\section*{The diagonal density matrix in crossed fields: limits and scaling}

\paragraph{What the formula refers to.}
A spinless particle of mass $m$ and charge $q$ moves in the $xy$ plane, in a uniform magnetic field $B$ along $z$ and under a uniform force $F>0$ along $x$:
\begin{equation}
H=\frac{(\mathbf p-q\mathbf A)^2}{2m}-Fx .
\end{equation}
We use SI units and orient $z$ so that $\omega_c=qB/m$ is positive. With $\beta=1/k_BT$, the diagonal element $\rho=\langle\mathbf r|e^{-\beta H}|\mathbf r\rangle$ is an inverse area; it is not divided by a trace. A gauge change multiplies the two ends of the kernel by opposite phases and leaves $\rho$ unchanged. The result under study is
\begin{equation}\label{eq:main}
\rho=\frac{1}{\lambda^2}\,\frac{u}{\sinh u}\,e^{\beta Fx+\Delta},\qquad
\Delta=\frac{\beta F^2}{2m\omega_c^2}\,(u\coth u-1),
\end{equation}
where $u=\beta\hbar\omega_c/2$ and $\lambda^2=2\pi\hbar^2\beta/m$. We write $R=\lambda^2e^{-\beta Fx}\rho$ for its ratio to the classical Boltzmann expression, $\ell=(\hbar/m\omega_c)^{1/2}$ for the magnetic length and $v_d=F/m\omega_c$ for the drift speed.

\paragraph{What dimensions decide.}
A translation by $a$ along $x$ changes $H$ by $-Fa$ and a gauge transformation, so $R$ is independent of position. It depends on $m,\hbar,\beta,\omega_c,F$: five quantities built from three dimensions, which leave two dimensionless groups. Take $u$ and
\begin{equation}
\phi=\beta\varepsilon_F,\qquad \varepsilon_F=\left(\frac{\hbar^2F^2}{2m}\right)^{1/3},
\end{equation}
where $\varepsilon_F$ is the energy scale of the force. Thus $R$ is unchanged when $T$ and $B$ are multiplied by a factor $b$ and $F$ by $b^{3/2}$. The combination free of temperature is
\begin{equation}
\gamma=\frac{F\ell}{\hbar\omega_c},\qquad \phi^3=4\gamma^2u^3 .
\end{equation}
The exponent has two useful forms, the first for varying $B$ and the second for varying $T$:
\begin{equation}\label{eq:forms}
\Delta=\frac{\phi^3}{12}\,g(u)=\gamma^2u\,(u\coth u-1),\qquad
g(u)=\frac{3(u\coth u-1)}{u^2}.
\end{equation}

\paragraph{Where the two functions of $u$ come from.}
The element $\rho$ is a sum over closed paths from $\mathbf r$ with weight $e^{-S/\hbar}$. In the symmetric gauge,
\begin{equation}
S=\int_0^{\hbar\beta}\!d\tau\left[\frac m2(\dot x^2+\dot y^2)-\frac{im\omega_c}{2}(x\dot y-y\dot x)-Fx\right].
\end{equation}
Expand $\mathbf r(\tau)=\bar{\mathbf r}+\sum_{n\ne0}\mathbf r_ne^{i\nu_n\tau}$, with $\nu_n=2\pi n/\hbar\beta$ and $\mathbf r_{-n}=\mathbf r_n^*$. Then
\begin{equation}
\frac S\hbar=-\beta F\bar x+\sum_{n\ge1}\mathbf r_n^\dagger M_n\mathbf r_n,\qquad
M_n=\beta m\begin{pmatrix}\nu_n^2&\omega_c\nu_n\\-\omega_c\nu_n&\nu_n^2\end{pmatrix}.
\end{equation}
The Hermitian part of $M_n$ is positive, so the Gaussian integrals converge. Relative to the free particle, whose diagonal element is $1/\lambda^2$, the determinants give
\begin{equation}\label{eq:prod}
\prod_{n\ge1}\left(1+\frac{u^2}{\pi^2n^2}\right)^{-1}=\frac{u}{\sinh u}.
\end{equation}
The force couples to the centroid, which the end-point condition fixes at $\bar x=x-\sum_{n\ne0}x_n$. In the normalised weight with $F=0$, the inverse of $M_n$ gives $c_n=\langle x_nx_{-n}\rangle=1/[\beta m(\nu_n^2+\omega_c^2)]$. The second moment of $\bar x-x$ is therefore
\begin{equation}\label{eq:s}
s^2=\sum_{n\ne0}c_n=\frac{\hbar^2\beta}{12m}\,g(u)=\frac{\ell^2}{2}\left(\coth u-\frac1u\right),
\end{equation}
where we used the partial fractions
\begin{equation}\label{eq:pf}
g(u)=6\sum_{n\ge1}\frac{1}{\pi^2n^2+u^2}.
\end{equation}
The Gaussian average of $e^{\beta F\bar x}$ is $e^{\beta Fx+\beta^2F^2s^2/2}$, which proves Eq.~\eqref{eq:main} and shows that
\begin{equation}\label{eq:Ds}
\Delta=\tfrac12(\beta Fs)^2 .
\end{equation}
The exponent compares the potential drop across the length $s$ with $k_BT$.

\paragraph{Weak magnetic field: the factor $1/\omega_c^2$ is no singularity.}
The bracket $u\coth u-1$ vanishes as $u^2/3$. The next terms give
\begin{equation}\label{eq:weak}
\Delta=\frac{\beta^3\hbar^2F^2}{24m}\left(1-\frac{u^2}{15}+\frac{2u^4}{315}-\dots\right).
\end{equation}
By Eq.~\eqref{eq:pf} the nearest poles are at $u=\pm i\pi$, so this series converges for $u<\pi$. Both $u^2$ and $\phi^3$ are proportional to $\hbar^2$. With $\ln(u/\sinh u)=-u^2/6+u^4/180-\dots$, the semiclassical expansion reads
\begin{equation}
\ln R=\frac{\hbar^2\beta^2}{24}\left(\frac{\beta F^2}{m}-\omega_c^2\right)+\frac{u^2(u^2-\phi^3)}{180}+O(\hbar^6).
\end{equation}
The two fields enter separately at order $\hbar^2$, with opposite signs, and first mix at order $\hbar^4$. The limits $\hbar\to0$, $T\to\infty$ and $m\to\infty$, each at fixed $B$ and $F$, send $u$ and $\phi$ to zero and $R$ to one.

\paragraph{Strong magnetic field: two kinds of correction.}
Inserting $\coth u=1+2/(e^{2u}-1)$ rearranges the result as
\begin{equation}\label{eq:strong}
\begin{split}
\rho&=\frac{e^{-u}}{2\pi\ell^2(1-e^{-2u})}\,e^{\beta Fx+\Delta},\\
\Delta&=\frac{\beta^2F^2\ell^2}{4}-\frac{\beta mv_d^2}{2}+\frac{\beta^2F^2\ell^2}{2(e^{2u}-1)} .
\end{split}
\end{equation}
To identify the terms, take $\mathbf A=(0,Bx,0)$ and complete the square in $H$. The eigenstates are oscillator states centred at $X=p_y/qB+F/m\omega_c^2$, with energies
\begin{equation}
E_{jX}=\hbar\omega_c\left(j+\tfrac12\right)-FX+\tfrac12mv_d^2,\qquad j=0,1,2,\dots
\end{equation}
The state $j=0$ has position variance $\ell^2/2$, and averaging $e^{\beta FX}$ over this Gaussian produces the first term of $\Delta$. The second term is the kinetic energy of the drift; its size relative to the first is $1/u$. The levels $j\ge1$ supply the corrections of order $e^{-2u}$. The approach to the strong-field limit is therefore algebraic, even after the higher levels have frozen out. When $m\to0$ at fixed $B$, $\ell$ and $v_d$ stay fixed and $\Delta\to\beta^2F^2\ell^2/4$, which contains no mass.

\paragraph{The magnetic crossover lies beyond $u=1$.}
Equation~\eqref{eq:pf} shows that $g$ falls monotonically from $g(0)=1$: raising $B$ shortens $s$ and reduces $\Delta$. Since $e^{2u}-1>2u$, we also have $g<3/u$. Hence
\begin{equation}
s^2<\min\left(\frac{\hbar^2\beta}{12m},\ \frac{\ell^2}{2}\right),
\end{equation}
and the two bounds are the weak-field and strong-field asymptotes. They cross at $u=3$, that is at $\hbar\omega_c=6k_BT$. The exponent falls to half its zero-field value at $u=4.73$, outside the circle of convergence of Eq.~\eqref{eq:weak}.

The exponent bends smoothly from a plateau to a $1/u$ decline in the figure, which shows $g(u)$, the ratio of $\Delta$ to its zero-field value at fixed $T$ and $F$, on logarithmic axes. The curve stays below both asymptotes, $1$ and $3/u$, and has the value $0.67$ where they cross. It closes on the strong-field line only slowly, because the drift term leaves a relative gap of about $1/u$.

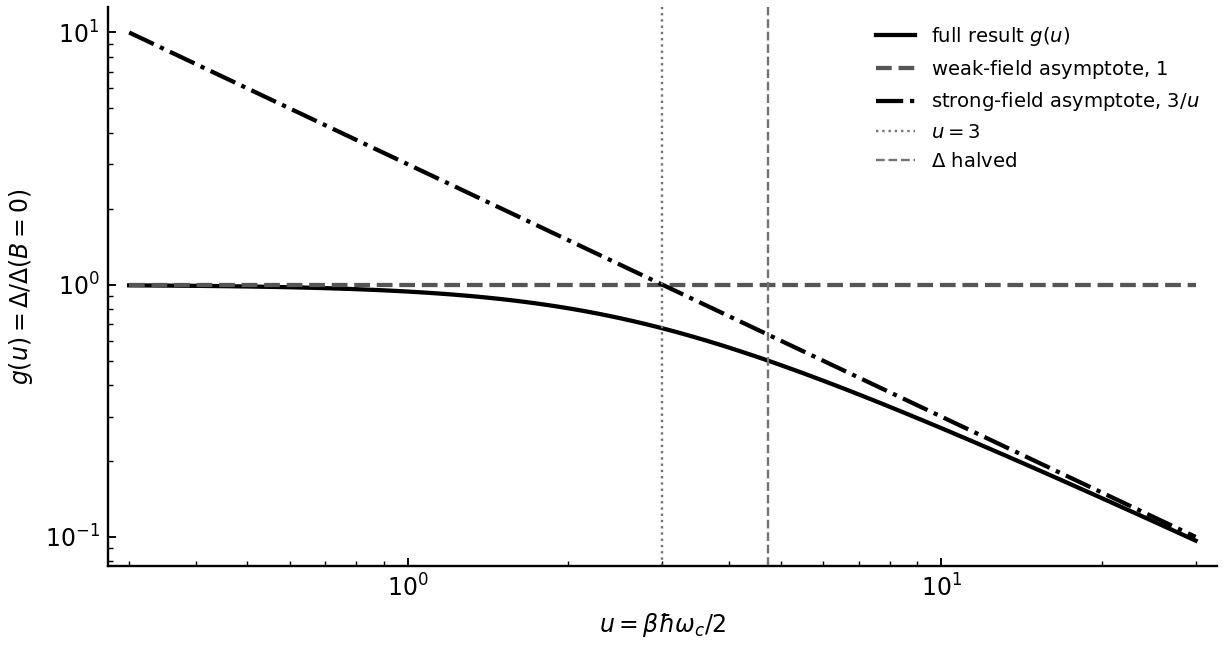

\paragraph{Weak and strong force.}
The exponent is quadratic in $F$ at every strength. For small $F$ the force multiplies $R$ by $1+\Delta+O(F^4)$; for large $F$, $\ln R$ grows as $F^2$. Define the crossover by $\Delta=1$. Equation~\eqref{eq:Ds} gives $F_*=\sqrt2\,k_BT/s$, so that
\begin{equation}
F_*\simeq
\begin{cases}
\dfrac{\sqrt{24m(k_BT)^3}}{\hbar}\left(1+\dfrac{u^2}{30}\right), & u\ll1,\\[2ex]
\dfrac{2k_BT}{\ell}\left(1+\dfrac{1}{2u}\right), & u\gg1 .
\end{cases}
\end{equation}
At leading order $F_*$ scales as $T^{3/2}$ in the first regime and as $TB^{1/2}$ in the second.

\paragraph{Cooling at fixed fields.}
Now $\gamma$ is constant and $u$ grows. By Eq.~\eqref{eq:forms}, $\Delta$ rises monotonically, as $T^{-3}$ for $u\ll1$ and as $T^{-2}$ for $u\gg1$, and passes through one at a single temperature $T_*$. For large $\gamma$ this happens at small $u$, where $\gamma^2u^3(1-u^2/15)\simeq3$. For small $\gamma$ it happens at large $u$, where $\gamma^2u(u-1)\simeq1$. Solving each by one iteration gives
\begin{equation}\label{eq:Tstar}
k_BT_*\simeq
\begin{cases}
\dfrac{\varepsilon_F}{12^{1/3}}\left[1-\dfrac{1}{45}\left(\dfrac{3}{\gamma^2}\right)^{2/3}\right], & \gamma\gg1,\\[2ex]
\dfrac{F\ell}{2}\left(1-\dfrac\gamma2\right), & \gamma\ll1 .
\end{cases}
\end{equation}
The leading terms agree at $\gamma=1/3$, or $\hbar\omega_c=18^{1/3}\varepsilon_F$. There they correspond to $u=3$, so the asymptotic crossover lines for force and magnetic field meet at one point of the $(B,T)$ plane.

\paragraph{Where the two effects cancel.}
The determinant lowers $R$ and the force raises it. Their balance is displayed by
\begin{equation}
\ln R=(u\coth u-1)\left[\frac{\beta mv_d^2}{2}-w(u)\right],\qquad
w(u)=\frac{\ln(\sinh u/u)}{u\coth u-1}.
\end{equation}
Put $t_n=u^2/\pi^2n^2$. By Eqs.~\eqref{eq:prod} and \eqref{eq:pf}, the numerator of $w$ is $\sum_{n\ge1}\ln(1+t_n)$ and the denominator is $2\sum_{n\ge1}t_n/(1+t_n)$. Since $\ln(1+t)>t/(1+t)$, it follows that $w>1/2$. The denominator minus the numerator vanishes at $u=0$ and has the positive derivative $1/u-u/\sinh^2u$, so $w<1$. For any nonzero fields, $R=1$ therefore requires
\begin{equation}\label{eq:window}
\tfrac12mv_d^2<k_BT<mv_d^2 .
\end{equation}
Above this window $R<1$, and below it $R>1$. Its bounds contain no $\hbar$. They are approached according to $w\simeq\frac12(1+u^2/30)$ at small $u$ and $w\simeq1-(\ln2u-1)/(u-1)$ at large $u$.

\paragraph{How smooth the potential must be.}
Near the point of observation let a straight edge have the potential $V(x+\xi)=V(x)-F\xi+K\xi^2/2$. In Eq.~\eqref{eq:main}, $\beta Fx$ becomes $-\beta V(x)$. To first order in $K$, $\ln\rho$ changes by $-\beta K/2$ times the time average of $\langle\xi^2\rangle$, where $\xi(\tau)=\sum_{n\ne0}x_n(e^{i\nu_n\tau}-1)$. The force leaves the covariance of the modes unchanged and gives $\xi$ the mean $\beta F\sum_{n\ne0}c_n(1-e^{i\nu_n\tau})$. The time average of $\langle\xi^2\rangle$ is then $2s^2+\beta^2F^2(s^4+\sum_{n\ne0}c_n^2)$, and
\begin{equation}\label{eq:eta}
\delta\ln\rho=-\eta,\qquad \eta=\beta Ks^2\,[1+(1+\kappa)\Delta].
\end{equation}
Differentiating Eq.~\eqref{eq:pf} evaluates the remaining sum:
\begin{equation}
\kappa=\frac{1}{s^4}\sum_{n\ne0}c_n^2=\frac{u\coth u+u^2/\sinh^2u-2}{2(u\coth u-1)^2}.
\end{equation}
This tends to $1/5$ at small $u$ and behaves as $1/2u$ at large $u$. The curvature correction to $\rho$ is small when $|\eta|\ll1$. Because $\eta\simeq\beta^3KF^2\ell^4/8$ as $T\to0$ at fixed fields, this condition sets a lowest temperature for any nonzero curvature. For the correction to be small also against $\Delta$, we need
\begin{equation}
\frac{|\eta|}{\Delta}=\frac{2|K|k_BT}{F^2}+\beta|K|s^2(1+\kappa)\ll1 ,
\end{equation}
whose first term is independent of $B$ and sets a highest temperature.

\paragraph{When $\rho$ gives an electron density.}
For independent fermions at chemical potential $\mu$, the occupation is $f=y/(1+y)$ with $y=e^{\beta(\mu-E)}$, and $y-y^2\le f\le y$. Summing over states with the positive weights $|\psi(\mathbf r)|^2$ bounds the density $n_e$ of one spin and valley species, with the Zeeman and valley energies of that species taken as constants and absorbed in its $\mu$. In the linear potential,
\begin{equation}
0\le1-\frac{n_e}{e^{\beta\mu}\rho(\beta)}\le\frac{e^{\beta\mu}\rho(2\beta)}{\rho(\beta)}
=\frac{e^{\beta(\mu+Fx)+\Delta(2\beta)-\Delta(\beta)}}{2\cosh u}.
\end{equation}
Thus $n_e\simeq e^{\beta\mu}\rho$ wherever the last expression is small. The difference $\Delta(2\beta)-\Delta(\beta)$ tends to $7\Delta(\beta)$ at small $u$ and to $3\Delta(\beta)$ at large $u$.

\paragraph{Numbers for the edge of a silicon inversion layer.}
We model the layer as independent electrons in one subband, with an assumed isotropic in-plane mass $m=0.2\,m_e$ and $B$ normal to the layer. The edge potential is taken from the one-dimensional Poisson equation for a fixed positive space charge $eN$, with an assumed $N=1 \times 10^{14}\ \mathrm{cm^{-3}}$:
\begin{equation}
V(x)=\tfrac12Kx^2,\qquad K=\frac{e^2N}{\epsilon_r\epsilon_0}.
\end{equation}
For $\epsilon_r$ we take the compiled room-temperature value $11.7$ for Si (Ioffe Institute) and assume it independent of temperature. The point of observation is $x=-d$, with an assumed $d=500$~nm. All the numbers that follow belong to this model.

The local force is $F=Kd=0.0773$~meV/nm, and $\varepsilon_F=1.04$~meV. At $T=5$~K we have $\phi=2.42$, and Eqs.~\eqref{eq:main}, \eqref{eq:s} and \eqref{eq:eta} give:
\begin{center}
\begin{tabular}{cccccc}
\hline
$B$ (T) & $u$ & $s$ (nm) & $\Delta$ & $\ln R$ & $\eta$\\
\hline
$0$ & $0$ & $8.58$ & $1.19$ & $1.19$ & $0.064$\\
$1$ & $0.672$ & $8.46$ & $1.15$ & $1.08$ & $0.061$\\
$3$ & $2.02$ & $7.70$ & $0.954$ & $0.351$ & $0.045$\\
$10$ & $6.72$ & $5.29$ & $0.451$ & $-3.67$ & $0.015$\\
$20$ & $13.4$ & $3.90$ & $0.245$ & $-9.90$ & $0.0069$\\
\hline
\end{tabular}
\end{center}
In every row $\eta$ is below one tenth and below a tenth of $\Delta$, so the edge is smooth in both senses. At $1$~T the first two terms of Eq.~\eqref{eq:weak} give $\Delta=1.15$. At $10$~T the first term of Eq.~\eqref{eq:strong} gives $0.530$, and the drift term brings this to $0.451$.

At this temperature the magnetic crossover $u=3$ lies at $4.47$~T, and $\Delta$ is halved at $7.05$~T. The two effects cancel at $3.70$~T, where $k_BT=0.869\,mv_d^2$, inside the window of Eq.~\eqref{eq:window}. The crossover force rises from $F_*=0.0710$~meV/nm at zero field to $0.115$~meV/nm at $10$~T.

The crossover temperature is $T_*=5.29$~K at zero field, and its two asymptotes meet at $4.73$~T. At $10$~T, where $\gamma=0.108$, the root of $\Delta=1$ is $T_*=3.45$~K. The second line of Eq.~\eqref{eq:Tstar} reproduces this within one percent, and at higher fields $T_*$ falls asymptotically as $B^{-1/2}$.